# Bell's parabolic barrier in the Arrhenius parameters of H and D hopping

## Premises and conventions

One adsorbed atom of mass $m$ (H or D) hops between neighbouring sites on a rigid square lattice, a model of the Cu(100) surface. The premises are:

1. H and D move in the same potential. Its saddle lies at height $V$ above the well minimum.
2. The well has three harmonic modes $\omega_i$. The saddle has two bound harmonic modes $\omega_j^\ddagger$ and one unstable coordinate, separable from them, with potential $-\tfrac12 m\omega_*^2q^2$ and $\omega_*>0$.
3. The well is thermally populated, and an atom that has passed the saddle does not return.
4. The temperature lies above the crossover temperature $T_c=\hbar\omega_*/(2\pi k_B)$.

Write $\beta=1/(k_BT)$, $u=\hbar\omega_*\beta$ and $x=u/2$. Premise 4 then reads $0<x<\pi$. For the bound modes, $x_i=\beta\hbar\omega_i/2$ and $x_j^\ddagger=\beta\hbar\omega_j^\ddagger/2$.

Because the lattice is rigid and the potential is shared, every force constant is common to both isotopes. All frequencies, $\omega_*$ included, therefore scale as $m^{-1/2}$, and

$$\frac{u_H}{u_D}=r,\qquad r=\sqrt{m_D/m_H}>1 .$$

The apparent Arrhenius parameters are those of the tangent to $\ln k$ against $\beta$ at the chosen temperature:

$$E_a=-\frac{\partial\ln k}{\partial\beta},\qquad \ln A=\ln k+\beta E_a .$$

## The tunnelling factor

Let $E$ be the energy in the unstable coordinate, measured from the barrier top. The transmission probability of a parabolic barrier is

$$P(E)=\frac{1}{1+e^{-2\pi E/\hbar\omega_*}} .$$

Each bound state at the saddle carries a thermal flux $P(E)\,dE/h$ weighted by its Boltzmann factor. Summing over these states and dividing by the partition function of the well gives the rate through one saddle,

$$k=\frac{1}{\beta h}\,\frac{Z^\ddagger}{Z}\,e^{-\beta V}Q,\qquad Q=\beta\int_{-\infty}^{\infty}P(E)\,e^{-\beta E}\,dE ,$$

with $Z=\prod_i(2\sinh x_i)^{-1}$ and $Z^\ddagger=\prod_j(2\sinh x_j^\ddagger)^{-1}$. The lower limit $-\infty$ belongs to the unbounded parabola.

Set $t=2\pi E/\hbar\omega_*$ and $a=u/2\pi$, so that $\beta E=at$. With $s=e^{-t}$,

$$Q=a\int_{-\infty}^{\infty}\frac{e^{-at}}{1+e^{-t}}\,dt=a\int_0^\infty\frac{s^{a-1}}{1+s}\,ds=a\,\Gamma(a)\Gamma(1-a)=\frac{\pi a}{\sin\pi a} .$$

The integral converges for $0<a<1$, which is premise 4. Hence

$$Q=\frac{u/2}{\sin(u/2)}=\frac{x}{\sin x} .$$

## Activation energy and prefactor

At fixed $\omega_*$, $x$ is proportional to $\beta$, so $\partial/\partial\beta=(x/\beta)\,d/dx$. Therefore

$$\frac{\partial\ln Q}{\partial\beta}=\frac{x}{\beta}\left(\frac1x-\cot x\right)=k_BT\,c(x),\qquad c(x)=1-x\cot x .$$

Since $E_a$ contains $-\partial\ln Q/\partial\beta$, tunnelling changes it by

$$\Delta E_a=-k_BT\left[1-\frac u2\cot\frac u2\right].$$

The change in $\ln A$ is $\ln Q+\beta\Delta E_a$:

$$\Delta\ln A=a_t(x)=\ln\frac{x}{\sin x}-1+x\cot x .$$

For small $u$, $\ln Q=u^2/24+O(u^4)$ and $c=u^2/12+O(u^4)$, so

$$\Delta\ln A=-\frac{u^2}{24}+O(u^4).$$

The rate rises although the prefactor falls, because the lowering of $E_a$ contributes twice as much to $\ln k$, at this order, as the prefactor takes away.

## Signs of the isotope effects

The signs hold throughout $0<x<\pi$, not just at small $u$.

- The function $\sin x-x\cos x$ vanishes at $x=0$ and has derivative $x\sin x>0$. Division by $\sin x>0$ gives $c(x)>0$. Since $d\ln Q/dx=c/x$, $Q$ increases with $x$.
- The derivative of $c$ is
$$c'(x)=\frac{2x-\sin2x}{2\sin^2x}>0 .$$
- The derivative of the prefactor term is
$$a_t'(x)=\frac{c}{x}-c'=\frac1x-\frac{x}{\sin^2x}=\frac{\sin^2x-x^2}{x\sin^2x}<0 .$$

Because $x_H>x_D$, three results follow at a common temperature above both crossover temperatures. Tunnelling

- multiplies $k_H/k_D$ by $Q_H/Q_D>1$;
- adds $k_BT\,[c(x_H)-c(x_D)]>0$ to $E_D-E_H$;
- multiplies $A_H/A_D$ by $\exp[a_t(x_H)-a_t(x_D)]<1$.

## When the prefactor ratio lies below unity

The last factor acts on the ratio without tunnelling, $R_0$, which the bound modes determine. From $\partial\ln(2\sinh x_i)/\partial\beta=(x_i/\beta)\coth x_i$, the full activation energy is

$$E_a=V+k_BT\Big[1+\sum_j x_j^\ddagger\coth x_j^\ddagger-\sum_i x_i\coth x_i-c(x)\Big].$$

Insertion into $\ln A=\ln k+\beta E_a$ cancels $\beta V$ and leaves

$$\ln A=\ln\frac{e}{\beta h}+\sum_j\sigma(x_j^\ddagger)-\sum_i\sigma(x_i)+a_t(x),$$

$$\sigma(y)=y\coth y-\ln(2\sinh y),$$

where $\sigma$ is the entropy of a harmonic oscillator in units of $k_B$. Subtracting the expression for D from that for H gives

$$\frac{A_H}{A_D}=R_0\,e^{a_t(x_H)-a_t(x_D)},$$

$$\ln R_0=\sum_i\left[\sigma(x_i^D)-\sigma(x_i^H)\right]-\sum_j\left[\sigma(x_j^{\ddagger D})-\sigma(x_j^{\ddagger H})\right].$$

Two limits fix the reference value:

- **Frozen bound modes** ($x_i,x_j^\ddagger\to\infty$). Here $\sigma\to0$ and $R_0\to1$. Tunnelling then puts $A_H/A_D$ below unity.
- **Classical bound modes** ($x_i,x_j^\ddagger\to0$). Here $\sigma(y)\to1-\ln 2y$, so each mode contributes $\ln r$ with its sign. Three well modes against two saddle modes give $R_0\to r$. Tunnelling must then supply a factor below $1/r$ before $A_H/A_D$ drops below unity.

The general criterion for $A_H/A_D<1$ is thus $a_t(x_D)-a_t(x_H)>\ln R_0$.

## Numerical illustration: H and D on a model Cu(100) surface

The temperature is 120 K and the masses are 1.0078 amu and 2.0141 amu. The parameters of the potential are assumed: $V$ = 200 meV and, for H, $\hbar\omega_*$ = 40 meV, three equal well quanta of 80 meV and two equal bound saddle quanta of 100 meV. The quanta for D follow by division by $r$ = 1.41. The results are those of this model.

The crossover temperatures are 73.9 K for H and 52.3 K for D, so premise 4 holds for both. The formulas for $Q$, $\Delta E_a$ and $\Delta\ln A$ give:

| Quantity | H | D |
|---|---|---|
| $u$ | 3.87 | 2.74 |
| $Q$ | 2.07 | 1.40 |
| $\Delta E_a$ (meV) | −17.9 | −7.43 |
| $\Delta\ln A$ | −1.01 | −0.385 |

The barrier has finite height, whereas the integral for $Q$ runs to $-\infty$. Since $P(E)<e^{2\pi E/\hbar\omega_*}$, energies more than $V$ below the top contribute to $Q$ less than

$$\frac{u}{2\pi-u}\,e^{-(2\pi/u-1)\beta V},$$

which is 9.13 × 10⁻⁶ for H and smaller for D.

Adding the bound modes gives the observable isotope effects of the model:

| Quantity | Without tunnelling | With tunnelling |
|---|---|---|
| $k_H/k_D$ | 1.78 | 2.63 |
| $E_D-E_H$ (meV) | 5.38 | 15.9 |
| $A_H/A_D$ | 1.06 | 0.566 |

The bound modes alone leave $A_H/A_D$ above unity. The tunnelling factor 0.536 takes it below. The leading term $-u^2/24$ would give a factor of 0.732, so at this temperature it understates the fall of the prefactor ratio, and the closed form is needed.

Temperature is varied in the plot of $A_H/A_D$, always above both crossover temperatures, with the masses and the parameters of the potential held at the values above. Without tunnelling the ratio stays above unity, whereas with tunnelling it drops below unity on cooling. The leading term follows the closed form at the warm end but misses its steep fall towards the crossover temperature of H, 73.9 K.

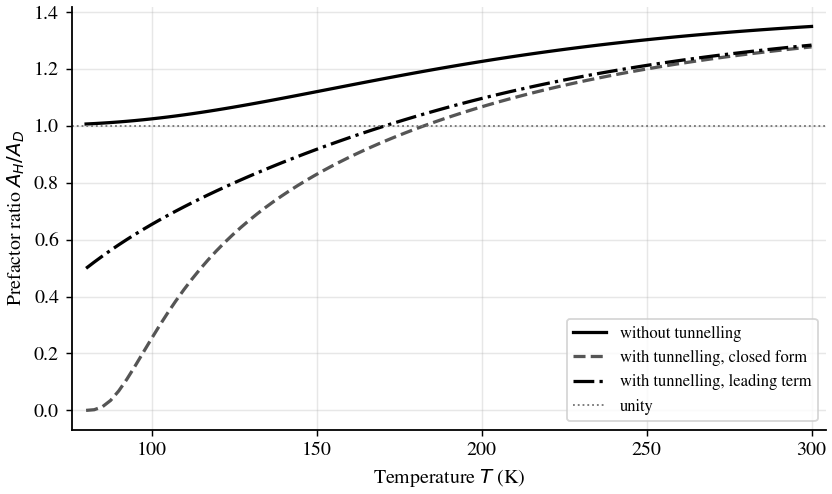

The three signatures are consistent with one another: $(A_H/A_D)\,e^{\beta(E_D-E_H)}$ with the tabulated values including tunnelling reproduces $k_H/k_D$ = 2.63. In this model, tunnelling raises the rate ratio through the difference in activation energy, while the prefactor ratio offsets part of the gain.